# Tuning a gyroscope's sense mode onto its drive mode with a DC voltage

A vibratory gyroscope has a drive mode along $y$ and a sense mode along $x$. Rotation couples them through the Coriolis force. The problems below derive the DC voltage that lowers the sense frequency to the drive frequency, then apply it to a silicon-on-insulator (SOI) device.

**Conventions and premises**

- The moving mass and the fixed electrodes are conductors. $V$ is the electrostatic potential difference between facing surfaces.
- Each gap carries an ideal parallel-plate field in vacuum. Its width is $g$ at $x=0$, and $x$ changes the width.
- Drive motion runs parallel to the plates and leaves their overlap area unchanged.
- $m$ is the modal mass of the sense mode, defined so that its kinetic energy is $\tfrac12 m\dot x^2$, with $x$ the displacement of the moving plates.
- $\omega_s$ and $\omega_d$ are the angular frequencies of the sense and drive modes at $V=0$, with $\omega_s>\omega_d$. Frequencies in hertz are $f=\omega/2\pi$.
- The springs are linear, and they do not couple $x$ to $y$.
- "Matched" means that the undamped, small-motion frequencies of the two modes are equal at zero rotation rate.

## Problem 1: The force from one electrode

A fixed electrode of area $A_1$ faces the mass. A displacement $x>0$ closes the gap to $g-x$. Find the force on the mass (a) when a source holds $V$ constant and (b) when the electrode is isolated with constant charge $Q$. Which case changes the stiffness?

### Solution

The capacitance is

$$C(x)=\frac{\varepsilon_0A_1}{g-x}.$$

(a) During a displacement $dx$ the source delivers charge $V\,dC$ and therefore work $V^2\,dC$. The stored energy $\tfrac12CV^2$ rises by $\tfrac12V^2\,dC$. The remainder is mechanical work $F\,dx$, so

$$F=\frac12V^2\frac{dC}{dx}=\frac{\varepsilon_0A_1V^2}{2(g-x)^2}.$$

The positive sign means attraction towards the electrode. The force grows as the gap closes, which opposes the restoring action of the spring.

(b) No source does work, so the force is minus the derivative of the stored energy $Q^2/(2C)$:

$$F=-\frac{d}{dx}\left[\frac{Q^2(g-x)}{2\varepsilon_0A_1}\right]=\frac{Q^2}{2\varepsilon_0A_1}.$$

This force does not depend on $x$, so it shifts the rest position and leaves the stiffness unchanged. Of the two cases, only constant voltage changes the stiffness.

## Problem 2: Electrodes on both sides

Electrodes of area $A_+$ close their gaps for $x>0$, and electrodes of area $A_-$ close theirs for $x<0$. All have the same rest gap $g$ and the same voltage magnitude $V$. Find the static force at $x=0$ and the electrical change in stiffness. Then specialise to balanced areas.

### Solution

The two forces from Problem 1 act in opposite directions:

$$F_e=\frac{\varepsilon_0V^2}{2}\left[\frac{A_+}{(g-x)^2}-\frac{A_-}{(g+x)^2}\right].$$

With $(g\mp x)^{-2}=g^{-2}(1\pm2x/g+\dots)$, the expansion to first order is

$$F_e=\frac{\varepsilon_0V^2(A_+-A_-)}{2g^2}+\frac{\varepsilon_0V^2(A_++A_-)}{g^3}\,x+\dots$$

The static force contains the difference of the areas, while the linear term contains their sum. Balance, $A_+=A_-=A/2$, removes the static force and keeps the full stiffness effect of the total area $A$:

$$k_e=\frac{\varepsilon_0AV^2}{g^3}.$$

Here $k_e$ is the amount by which the electrodes reduce the stiffness. For balanced electrodes the two fractions also combine without any expansion:

$$F_e=\frac{\varepsilon_0AV^2\,g\,x}{(g^2-x^2)^2}=\frac{k_e\,x}{(1-x^2/g^2)^2}.$$

## Problem 3: The tuned frequency and the pull-in limit

The sense spring has stiffness $k=m\omega_s^2$. Find the sense frequency at voltage $V$, the voltage at which $x=0$ becomes unstable, and the displacement beyond which the mass is drawn into an electrode in a slow movement. Does the voltage change the drive frequency?

### Solution

For small motion the equation is $m\ddot x+(k-k_e)x=0$, which gives

$$\omega_s(V)^2=\omega_s^2-\frac{\varepsilon_0AV^2}{m\,g^3}.$$

The restoring force near $x=0$ vanishes when $k_e=k$. This defines the pull-in voltage

$$V_{PI}=\sqrt{\frac{k\,g^3}{\varepsilon_0A}},\qquad \frac{k_e}{k}=\frac{V^2}{V_{PI}^2}.$$

Below $V_{PI}$ the point $x=0$ is stable, but the electrical force grows more than in proportion to the displacement, while the spring force is linear. The two forces are equal in magnitude at a displacement $x_b$ where $k_e/(1-x_b^2/g^2)^2=k$. Taking the square root gives $1-x_b^2/g^2=V/V_{PI}$, hence

$$x_b=g\sqrt{1-\frac{V}{V_{PI}}}.$$

Beyond $x_b$ the net static force points towards the nearer electrode.

The drive frequency stays at $\omega_d$. Under the stated premises the capacitance does not depend on $y$, so the electrodes exert no force along $y$.

## Problem 4: The matching voltage

Find the voltage $V_m$ that matches the modes, and show that it lies below pull-in. Express it through the initial split $\Delta f=f_s-f_d$.

### Solution

Setting $\omega_s(V_m)=\omega_d$ in Problem 3 gives

$$\boxed{V_m^2=\frac{m\,(\omega_s^2-\omega_d^2)\,g^3}{\varepsilon_0A}}$$

The right side is positive because the sense mode starts above the drive mode. For $\omega_s<\omega_d$ no real voltage solves the equation, since these electrodes can lower the sense frequency but cannot raise it.

Division by $V_{PI}^2=m\omega_s^2g^3/(\varepsilon_0A)$ gives

$$\frac{V_m}{V_{PI}}=\sqrt{1-\frac{\omega_d^2}{\omega_s^2}}<1.$$

The ratio depends on the two frequencies alone; mass, gap and area cancel.

With $f_s^2-f_d^2=\Delta f\,(2f_d+\Delta f)$, the same result reads

$$V_m^2=\frac{4\pi^2m\,\Delta f\,(2f_d+\Delta f)\,g^3}{\varepsilon_0A}.$$

The split therefore enters together with the drive frequency: at a fixed split in hertz, a higher drive frequency needs a higher voltage.

## Problem 5: What matching gains

At a constant rotation rate, the Coriolis force on the sense mode is $F_0\cos\omega_dt$. A damping force $-c\dot x$ acts as well, and $F_0$ and $c$ do not depend on $V$. By what factor does matching raise the steady sense amplitude?

### Solution

For stiffness $K=k-k_e$ the steady amplitude is

$$X=\frac{F_0}{\sqrt{(K-m\omega_d^2)^2+(c\,\omega_d)^2}}.$$

At $V=0$ the first bracket is $m(\omega_s^2-\omega_d^2)$. At $V_m$ it is zero, and damping alone limits the amplitude. With the quality factor $Q_s=m\omega_d/c$, the ratio is

$$G=\frac{X(V_m)}{X(0)}=\sqrt{1+Q_s^2\left(\frac{\omega_s^2}{\omega_d^2}-1\right)^2}.$$

## Problem 6: Errors in voltage and gap

The device is set to $V_m$. Find the first-order change of the sense frequency for a small voltage error $\delta V$, and for a small error $\delta g$ common to all gaps.

### Solution

In terms of the nominal values $V_m$ and $g$, an actual voltage $V'$ and an actual gap $g'$ give

$$f^2=f_s^2-(f_s^2-f_d^2)\left(\frac{V'}{V_m}\right)^2\left(\frac{g}{g'}\right)^3.$$

At the matched point $f=f_d$. Differentiating and dividing by $2f_d$ gives

$$\delta f=\frac{f_s^2-f_d^2}{f_d}\left(-\frac{\delta V}{V_m}+\frac32\,\frac{\delta g}{g}\right).$$

A higher voltage lowers the sense frequency, and a wider gap raises it. The two contributions cancel for $\delta V/V_m=\tfrac32\,\delta g/g$, which is the first-order form of the scaling $V_m\propto g^{3/2}$. A gap error can therefore be removed by retuning the voltage.

## Problem 7: Finite vibration amplitude

The sense mode vibrates freely with amplitude $a<g$. Approximate the motion as $x=a\cos\theta$ with $\theta=\omega t$, and require the $\cos\theta$ component of the equation of motion to vanish. Find the frequency and the corrected matching voltage.

### Solution

Let $u=a/g$. Projecting $m\ddot x+kx-F_e=0$ on $\cos\theta$ and dividing by $a$ gives

$$m\omega^2=k-k_e\,J,\qquad J=\frac1\pi\int_0^{2\pi}\frac{\cos^2\theta\;d\theta}{(1-u^2\cos^2\theta)^2}.$$

To find $J$, start from a simpler integral with parameter $s=u^2$. The substitution $t=\tan\theta$ on a quarter period gives

$$\int_0^{2\pi}\frac{d\theta}{1-s\cos^2\theta}=4\int_0^\infty\frac{dt}{t^2+1-s}=\frac{2\pi}{\sqrt{1-s}}.$$

Differentiating both sides with respect to $s$ produces the integral in $J$ on the left and $\pi(1-s)^{-3/2}$ on the right. Hence

$$J=(1-u^2)^{-3/2},\qquad \omega^2=\omega_s^2-\frac{k_e}{m}(1-u^2)^{-3/2}.$$

The electrical softening grows with amplitude. To keep $\omega=\omega_d$, the voltage must fall to

$$V_m(u)=V_m\,(1-u^2)^{3/4}.$$

If the voltage stays at $V_m$ instead, expansion to order $u^2$ gives the frequency error

$$f-f_d\approx-\frac34\,u^2\,\frac{f_s^2-f_d^2}{f_d}.$$

The boxed result of Problem 4 is recovered for $u\to0$.

## Problem 8: An SOI gyroscope

An SOI silicon gyroscope has gaps of 2 µm, and its sense mode starts 200 Hz above its drive mode. The following parameters are assumed for a model device:

| Assumed parameter | Value |
|---|---|
| Drive frequency $f_d$ | 10 kHz |
| Sense modal mass $m$ | 5 × 10⁻⁸ kg |
| Number of gaps, half closing in each direction | 40 |
| Overlap length per gap | 200 µm |
| Device-layer thickness | 40 µm |
| Quality factor $Q_s$ | 1000 |
| Sense amplitude $a$ for the finite-motion check | 100 nm |
| Permitted frequency error | 1 Hz |

The facing silicon surfaces are taken to have equal work functions, so the source voltage equals $V$. Find the matching voltage, its margin to pull-in, the gain in response, and the tolerances.

### Solution

**Area.** Number of gaps times length times thickness gives the total area $A=$ 0.320 mm². It includes both sides, as Problem 2 requires.

**Stiffness to remove.** The initial sense frequency is 10.2 kHz. In angular units,

$\omega_s^2-\omega_d^2=$ 1.59 × 10⁸ s⁻².

Multiplied by $m$, this is the required electrical stiffness $k_e=$ 7.97 N/m. The mechanical stiffness is $k=$ 205 N/m.

**Matching voltage.** The boxed formula gives

$V_m=$ **4.75 V**.

The voltage $V$ is varied in the plot of the small-motion sense frequency, with the gap held at 2 µm, the modal mass at 5 × 10⁻⁸ kg, the total area at 0.320 mm² and the initial sense frequency at 10.2 kHz. The sense frequency falls ever more steeply as the voltage rises, and it crosses the constant drive frequency at $V_m$.

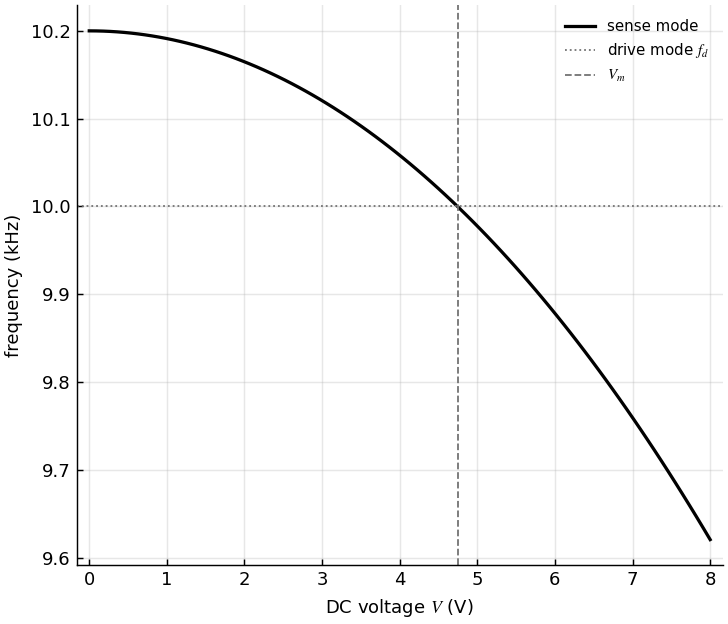

**Pull-in margin.** The pull-in voltage is 24.1 V, so the ratio $V_m/V_{PI}$ is 0.197. At the matching voltage, the static force balance of Problem 3 tips towards an electrode at $x_b=$ 1.79 µm.

**Response.** At the assumed quality factor, matching multiplies the steady sense amplitude by $G=$ 40.4.

**Tolerances.** Near the match, the sense frequency changes by −85.1 Hz per volt. The permitted error of 1 Hz corresponds to a voltage error of 11.7 mV at the nominal gap, or to a common gap error of 3.30 nm at fixed voltage. Since the gap error can be tuned out, each device can be given its own matching voltage, which must then be held within the stated voltage error.

**Finite motion.** The assumed amplitude gives $u=$ 0.0500. With the voltage left at $V_m$, the frequency formula of Problem 7 gives a shift of −0.760 Hz. Lowering the voltage by 8.90 mV restores the match at this amplitude.

These values belong to the model device. For another design with the same two frequencies, the matching voltage follows from the scaling

$$V_m\propto\sqrt{\frac{m\,g^3}{A}}.$$

Halving the gap at fixed mass and area thus divides the voltage by $2^{3/2}$, while the ratio $V_m/V_{PI}$ stays the same.